FILM SHARE OF A PRECURSOR BETWEEN ABSORBING PLATES WITH SUSPENDED POWDER

Silylene, SiH₂, forms in the gas between two heated plates and is lost at two places: on the plates, where it builds film, and on suspended silicon powder. The film share f is the number of silylene molecules reaching both plates, divided by the number produced in the same time.

1. Premises and conventions

(a) The plates are parallel and unbounded, at x = −L/2 and x = +L/2. All fields depend on x alone.
(b) The state is steady, and there is no gas flow along x. Silylene is dilute and moves along x by Fick diffusion with uniform coefficient D > 0. Its flux towards +x is J(x) = −D n′(x), where n is the number density and a prime means d/dx.
(c) Production is uniform: G molecules per unit volume and time.
(d) Powder takes up silylene at the rate k_p n per unit volume and time, with uniform k_p > 0. Captured molecules do not return to the gas. There is no other gas-phase loss.
(e) The plates absorb perfectly, which in the diffusion model means n(−L/2) = n(L/2) = 0. Every molecule arriving there counts as film.

Abbreviations:

λ = √(D/k_p), q = L/(2λ) = (L/2) √(k_p/D).

λ is a length, and q is the half-gap measured in units of λ.

2. Balance equation

Take a slab from x to x + dx, per unit plate area. Diffusion brings in J(x) − J(x + dx) = −J′ dx = D n″ dx. Production adds G dx and powder removes k_p n dx. In the steady state the sum vanishes:

D n″ − k_p n + G = 0.

Division by D gives

n″ − n/λ² = −G/D.

3. Density profile

A constant particular solution is n = Gλ²/D = G/k_p. The homogeneous equation n″ = n/λ² has the independent solutions cosh(x/λ) and sinh(x/λ). Hence

n(x) = G/k_p + A cosh(x/λ) + B sinh(x/λ).

Subtract the two plate conditions: 2B sinh q = 0. Since q > 0, sinh q ≠ 0 and B = 0. Either condition then gives A = −(G/k_p)/cosh q. Therefore

n(x) = (G/k_p) [1 − cosh(x/λ)/cosh q].

Between the plates |x|/λ < q, so the bracket is positive, as a density requires.

4. Flux to the plates

Differentiate:

n′(x) = −(G/(k_p λ)) sinh(x/λ)/cosh q.

The flux into the right plate is −D n′(L/2). With D/k_p = λ²,

−D n′(L/2) = (G D/(k_p λ)) tanh q = G λ tanh q.

The flux into the left plate is +D n′(−L/2), because the outward direction there is −x. It has the same value, since n′ is odd. Both plates together receive 2Gλ tanh q per unit area and time. The gap produces GL per unit plate area and time. The ratio is

f = 2Gλ tanh q/(GL) = (2λ/L) tanh q.

Since 2λ/L = 1/q,

f = tanh(q)/q, q = (L/2) √(k_p/D).

G has cancelled: the share does not depend on the production rate.

5. Check by the powder loss

The powder share follows independently from the profile:

(1/(GL)) ∫ k_p n dx = (1/L) ∫ [1 − cosh(x/λ)/cosh q] dx,

with both integrals from −L/2 to L/2. The integral of cosh(x/λ) is 2λ sinh q, so the powder share is

1 − (2λ/L) tanh q = 1 − tanh(q)/q.

Film and powder shares add to 1.

6. Where the film molecules come from

Define φ(x) = cosh(x/λ)/cosh q. It satisfies Dφ″ = k_p φ and φ(±L/2) = 1. Let production now be any continuous function g(x), with the other premises kept. Multiply D n″ − k_p n + g = 0 by φ and integrate across the gap. Two integrations by parts give

∫ φ D n″ dx = [D φ n′ − D φ′ n] + ∫ D φ″ n dx,

where the bracket is the value at L/2 minus the value at −L/2. At the plates n = 0 and φ = 1, so the bracket equals D n′(L/2) − D n′(−L/2), which is minus the total plate flux. The last integral cancels the powder term, because Dφ″ = k_p φ. What remains is

total plate flux = ∫ φ(x) g(x) dx.

Thus φ(x) is the share of molecules produced at x that reach a plate. It is 1 at the plates and falls to 1/cosh q at mid-gap. For uniform production its average over the gap is (2λ/L) tanh q = tanh(q)/q, the result of section 4.

7. Limits and trend

Weak uptake, q → 0. From tanh q = q − q³/3 + …,

f = 1 − q²/3 + … = 1 − k_p L²/(12D) + ….

To leading order the powder share is k_p multiplied by the time L²/(12D).

Strong uptake, q → ∞. The identity

1 − tanh q = 2/(exp(2q) + 1)

shows that tanh q → 1. Hence

f → 1/q = (2/L) √(D/k_p).

The total plate flux tends to 2Gλ. Each plate then receives as many molecules as are produced in a layer of thickness λ. Widening the gap at fixed G, D and k_p brings the film flux towards this ceiling, while the share falls as 1/L.

Between the limits, differentiation gives

df/dq = [2q − sinh(2q)]/(2q² cosh² q).

For q > 0, sinh(2q) > 2q, so the derivative is negative. More powder uptake, a wider gap or slower diffusion each lowers the film share.

The full film share tanh(q)/q is compared with its two limits, 1 for weak uptake and 1/q for strong uptake, over a range of q, the only parameter on which it depends. The limits cross at q = 1, where the full share is 0.762. It stays below both of them and passes smoothly from one to the other.

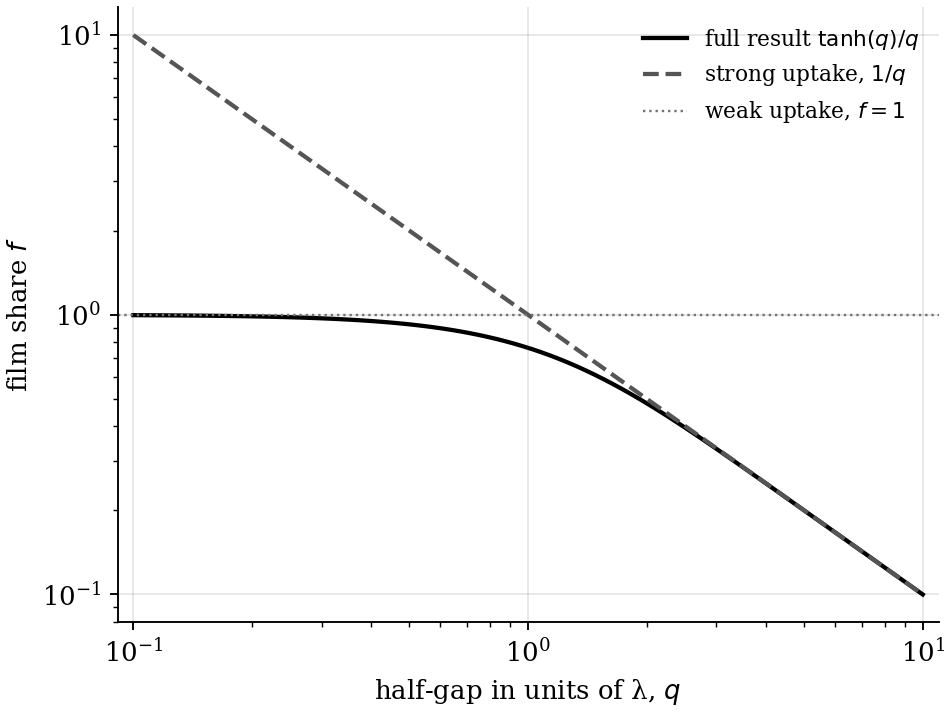

8. Uptake coefficient for small grains

Let the powder consist of N spheres per unit volume, each of radius r and at rest. Let the silylene around each sphere have a Maxwell velocity distribution at temperature T and the local density n, undisturbed by the sphere, and let every hit lead to capture. With molecular mass m, the one-sided flux onto a surface is

n ∫ v √(m/(2πk_BT)) exp(−mv²/(2k_BT)) dv = n v̄/4, v̄ = √(8k_BT/(πm)),

where v is the velocity component towards the surface, integrated from 0 to ∞. A sphere has area 4πr², so it captures πr² v̄ n molecules per unit time. Summing over N spheres per unit volume gives

k_p = π r² v̄ N.

With D, L, r and T fixed, q is proportional to √N.

9. Numerical illustration: silylene and silicon powder

The model system has a gap L = 4 cm and a gas temperature T = 900 K. Assumed parameters are D = 200 cm²/s, grain radius r = 20 nm and grain density N = 10⁸ cm⁻³. The atomic masses 28.085 amu for Si and 1.008 amu for H give m = 30.10 amu for SiH₂.

Step by step:

v̄ = √(8k_BT/(πm)) = 796 m/s
k_p = πr² v̄ N = 100 s⁻¹
λ = √(D/k_p) = 14.1 mm
q = L/(2λ) = 1.41
f = tanh(q)/q = 0.628

The plates receive 62.8 % of the silylene and the powder takes 37.2 %. Of the molecules produced at mid-gap, the share reaching a plate is 1/cosh q = 0.459.

Consistency of the length scales: define a mean free path ℓ by D = v̄ℓ/3. Then ℓ = 75.4 µm, with ℓ/r = 3770 and L/ℓ = 530. The order r < ℓ < L matches the two premises used: free molecular hits on the grains and diffusion across the gap.

Now let N be nine times larger, with all else fixed. Then q triples to 4.24, and the film share drops to tanh(3q)/(3q) = 0.2356, where q is the earlier value. The strong-uptake form 1/(3q) gives 0.2357. These shares are results of the model with its assumed D, r and N.